# Two domains, one cell: residual strain and domain mixing for ZnO on c-plane sapphire

**Student:** If 6 film planes face 7 substrate planes, why isn't the film simply matched?

**Lecturer:** Compare the two lengths. Let $d_f$ be the spacing of the unstrained film planes and $d_s$ that of the substrate planes, both counted along one direction in the interface. The substrate is rigid. A domain $m/n$ places $m$ film spacings on $n$ substrate spacings, and its residual mismatch is

$$f_{m/n}=\frac{m\,d_f}{n\,d_s}-1 .$$

A positive value means that the film block is too long. If the film is forced to fit, its strain is

$$\varepsilon=\frac{n\,d_s}{m\,d_f}-1=-\frac{f_{m/n}}{1+f_{m/n}},$$

so a positive mismatch gives a compressed film.

**Student:** Which planes do you count here?

**Lecturer:** I assume an orientation: both $c$ axes are normal to the interface, and the ZnO lattice is turned by $\pi/6$ about that normal. The ZnO $(11\bar20)$ planes are then parallel to the sapphire $(30\bar30)$ planes. For planes that contain the $c$ axis of a hexagonal cell,

$$\frac1{d^2}=\frac{4}{3}\,\frac{h^2+hk+k^2}{a^2},$$

which gives $d_f=a_{\rm ZnO}/2$ and $d_s=a_{\rm sapphire}/(2\sqrt3)$.

The compiled lattice constants are $a_{\rm ZnO}=$ 3.25 Å (room temperature, arXiv:1206.3780) and $a_{\rm sapphire}=$ 4.7589 Å (room temperature presumed, Lallet 2009). Hence $d_f=$ 1.6250 Å and $d_s=$ 1.3738 Å. The 6/7 domain has a mismatch of 1.39 %, and the 5/6 domain has −1.43 %.

## Counting the mixture

**Student:** One is too long and the other too short. Can I just mix them?

**Lecturer:** Yes, and counting tells you how. Let a number fraction $y$ of the domains be $(m+1)/(n+1)$, and the rest $m/n$. Per domain there are on average $m+y$ film spacings and $n+y$ substrate spacings. The mean mismatch is therefore

$$F(y)=\frac{(m+y)\,d_f}{(n+y)\,d_s}-1 .$$

Setting $F(x)=0$ gives $m d_f+x d_f=n d_s+x d_s$, so for $d_f\neq d_s$

$$x=\frac{n\,d_s-m\,d_f}{d_f-d_s}.$$

**Student:** I put in $m=6$, $n=7$, since that is the match we started from. I get −0.532. What is a negative fraction of domains?

**Lecturer:** It is a sign that you chose the wrong partner. Your substitution mixes 6/7 with 7/8. For $d_f>d_s$, the condition $x\ge0$ reads $m d_f\le n d_s$, and $x\le1$ reads $(n+1)d_s\le(m+1)d_f$. The smaller domain must be too short, or just fit, and the larger one must be too long, or just fit. The 6/7 domain is already too long, so it has to be the larger partner. Take $m=5$, $n=6$:

$$x=\frac{6d_s-5d_f}{d_f-d_s},$$

which is 0.468 for these lattice constants.

**Student:** Must I find the right pair by trial?

**Lecturer:** Not when each domain has one more substrate spacing than film spacings. With $m=n-1$ the numerator is $d_f-n(d_f-d_s)$, and

$$n+x=\frac{d_f}{d_f-d_s}.$$

The right side is 6.468 here. Its integer part is $n=6$, and its fractional part is $x$.

**Student:** I object to that fraction. The 5/6 mismatch is slightly larger in size than the 6/7 mismatch. To balance them I should need more than half of 6/7, and you give me less than half.

**Lecturer:** You are weighting by length, and $x$ counts domains. A 6/7 domain covers more substrate than a 5/6 domain. The share of substrate length under the larger domains is

$$w=\frac{y(n+1)}{n+y},\qquad F=(1-w)\,f_{m/n}+w\,f_{(m+1)/(n+1)} .$$

At $y=x$ this share is 0.507, which is more than half, while the number fraction 0.468 is less than half. Both describe the same mixture.

## The smallest model

**Student:** An average can hide a lot. Show me a film in which the cancellation really happens.

**Lecturer:** A repeating cell that contains both types needs at least two domains, so take one 5/6 and one 6/7. The cell has 11 film spacings on 13 substrate spacings. Choose a model film for which they fit:

$$d_f=\frac{13}{11}\,d_s .$$

I keep the sapphire value of $d_s$, so the model film has $d_f=$ 1.6236 Å. This spacing belongs to the model and is not a measured ZnO value.

Join neighbouring film planes by springs of stiffness $k$ and natural length $d_f$. Lock film plane 0 to substrate plane 0, and film plane 11 to substrate plane 13. The inner boundary between the domains is film plane 5. Tie it to substrate plane 6 by a spring of stiffness $\kappa$, which stands for the pull towards registry. The other film planes slide freely.

**Student:** That is ten moving planes. You promised something small.

**Lecturer:** The free planes follow the boundary. Five springs in series act as one of stiffness $k/5$, and six as one of stiffness $k/6$. One coordinate is left: the displacement $u$ of film plane 5 from substrate plane 6. Define

$$\delta=6d_s-5d_f=\frac{6\cdot11-5\cdot13}{11}\,d_s=\frac{d_s}{11}.$$

The first block is stretched by $6d_s+u-5d_f=u+\delta$. The second is stretched by $7d_s-u-6d_f=-(u+\delta)$, because $13d_s=11d_f$. The energy is

$$E(u)=\frac12\left(\frac k5+\frac k6\right)(u+\delta)^2+\frac12\,\kappa u^2 .$$

With $K=k/5+k/6=11k/30$, the condition $dE/du=0$ gives

$$u=-\frac{K}{K+\kappa}\,\delta,\qquad u+\delta=\frac{\kappa}{K+\kappa}\,\delta .$$

For $k>0$ and $\kappa\ge0$ the second derivative $K+\kappa$ is positive, so this is the minimum.

**Student:** Then the blocks are strained. Where is the cancellation?

**Lecturer:** In their sum. The strains of the two blocks are

$$\varepsilon_5=\frac{u+\delta}{5d_f},\qquad \varepsilon_6=-\frac{u+\delta}{6d_f},$$

and the mean over the 11 film spacings is

$$\bar\varepsilon=\frac{5\varepsilon_5+6\varepsilon_6}{11}=0$$

for every $\kappa$.

Take an assumed stiffness ratio $\kappa/k=$ 0.5. Then $u=$ −0.0528 Å, $\varepsilon_5=$ 0.888 % and $\varepsilon_6=$ −0.740 %. The 5/6 block is stretched and the 6/7 block is compressed.

**Student:** So mixing removes the mean strain, but does it remove the strain energy?

**Lecturer:** The film energy is $\tfrac12K(u+\delta)^2$. It vanishes for $\kappa=0$ and is positive for $\kappa>0$. The two limits show what happens:

- For $\kappa=0$, the film keeps its natural spacing everywhere. Film plane 5 sits at $u=-\delta$, out of registry by 0.125 Å.
- For $\kappa\to\infty$, film plane 5 is in registry. The strains become $\delta/(5d_f)$ and $-\delta/(6d_f)$, which are 1.54 % and −1.28 %. Each block then has the strain of its own domain type when forced to fit.

The registry spring decides how the strain is distributed inside the cell. The count of planes decides its mean.

The stiffness ratio $\kappa/k$ is varied in the plot of the two block strains, with the spacings of the model cell held fixed. As the ratio grows, the 5/6 block is stretched more and the 6/7 block is compressed more, until each levels off at the strain of its own domain type when forced to fit. The mean over the film spacings stays at zero throughout.

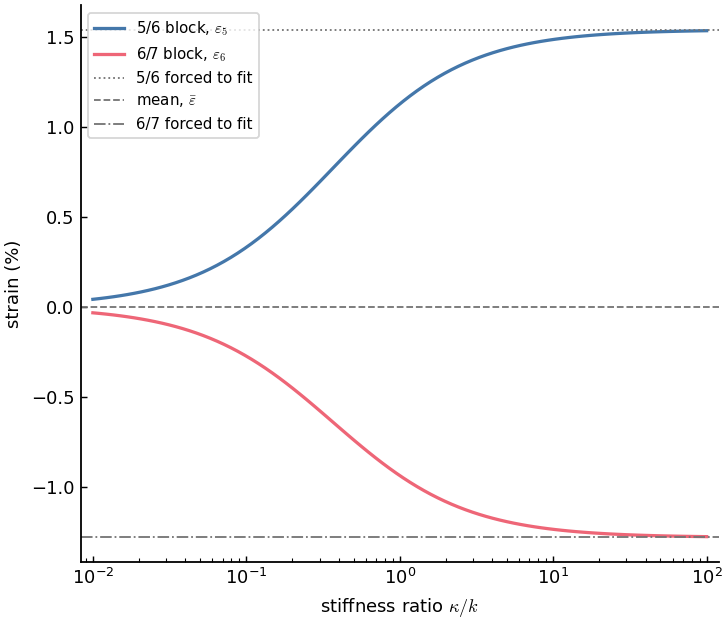

## Back to the general statement

**Student:** Does the general formula know about your cell?

**Lecturer:** Put $m=5$, $n=6$ and $d_f=13d_s/11$ into it:

$$x=\frac{6-5\cdot13/11}{13/11-1}=\frac{1/11}{2/11}=\frac12 .$$

One domain in two is the larger one, as built.

The argument about the mean also carries over. Take a cell of $N$ domains, $q$ of them of the larger type, with its two ends locked in registry. Whatever the inner boundaries do, the stretches of the blocks add up to the substrate length minus the natural film length:

$$N\left[(n+y)d_s-(m+y)d_f\right],\qquad y=\frac qN .$$

This is zero when $y=x$. The order of the domains and the registry springs do not enter.

**Student:** But the ZnO fraction is not one half. What does the simple alternation leave behind?

**Lecturer:** Subtract the condition for $x$ from the numerator of $F$, and you get

$$F(y)=\frac{(y-x)(d_f-d_s)}{(n+y)\,d_s}.$$

For $d_f>d_s$, too many large domains leave the film too long, and too few leave it too short. With the compiled lattice constants and the assumed orientation:

| Repeating cell | Film spacings | Substrate spacings | Mean mismatch (%) |
|---|---:|---:|---:|
| one 5/6 | 5 | 6 | −1.43 |
| one 6/7 | 6 | 7 | 1.39 |
| one 5/6 and one 6/7 | 11 | 13 | 0.0891 |
| eight 5/6 and seven 6/7 | 82 | 97 | −0.00471 |

The alternating cell has less than a tenth of the mismatch of the pure 6/7 film. The cell of 15 domains has less than a tenth of what the alternating cell leaves.

**Student:** And if $x$ is no simple fraction, do I ever reach zero?

**Lecturer:** You can come as close as you like. For $0\le x\le1$, choose $q$ as the integer nearest to $Nx$. Then $|q/N-x|\le1/(2N)$, and since $n+y\ge n$,

$$|F|\le\frac{|d_f-d_s|}{2N\,n\,d_s}.$$

The bound goes to zero as $N$ grows. If $x$ is rational, a finite cell with $q/N=x$ gives zero mean mismatch. The model cell is the case $N=2$, $q=1$.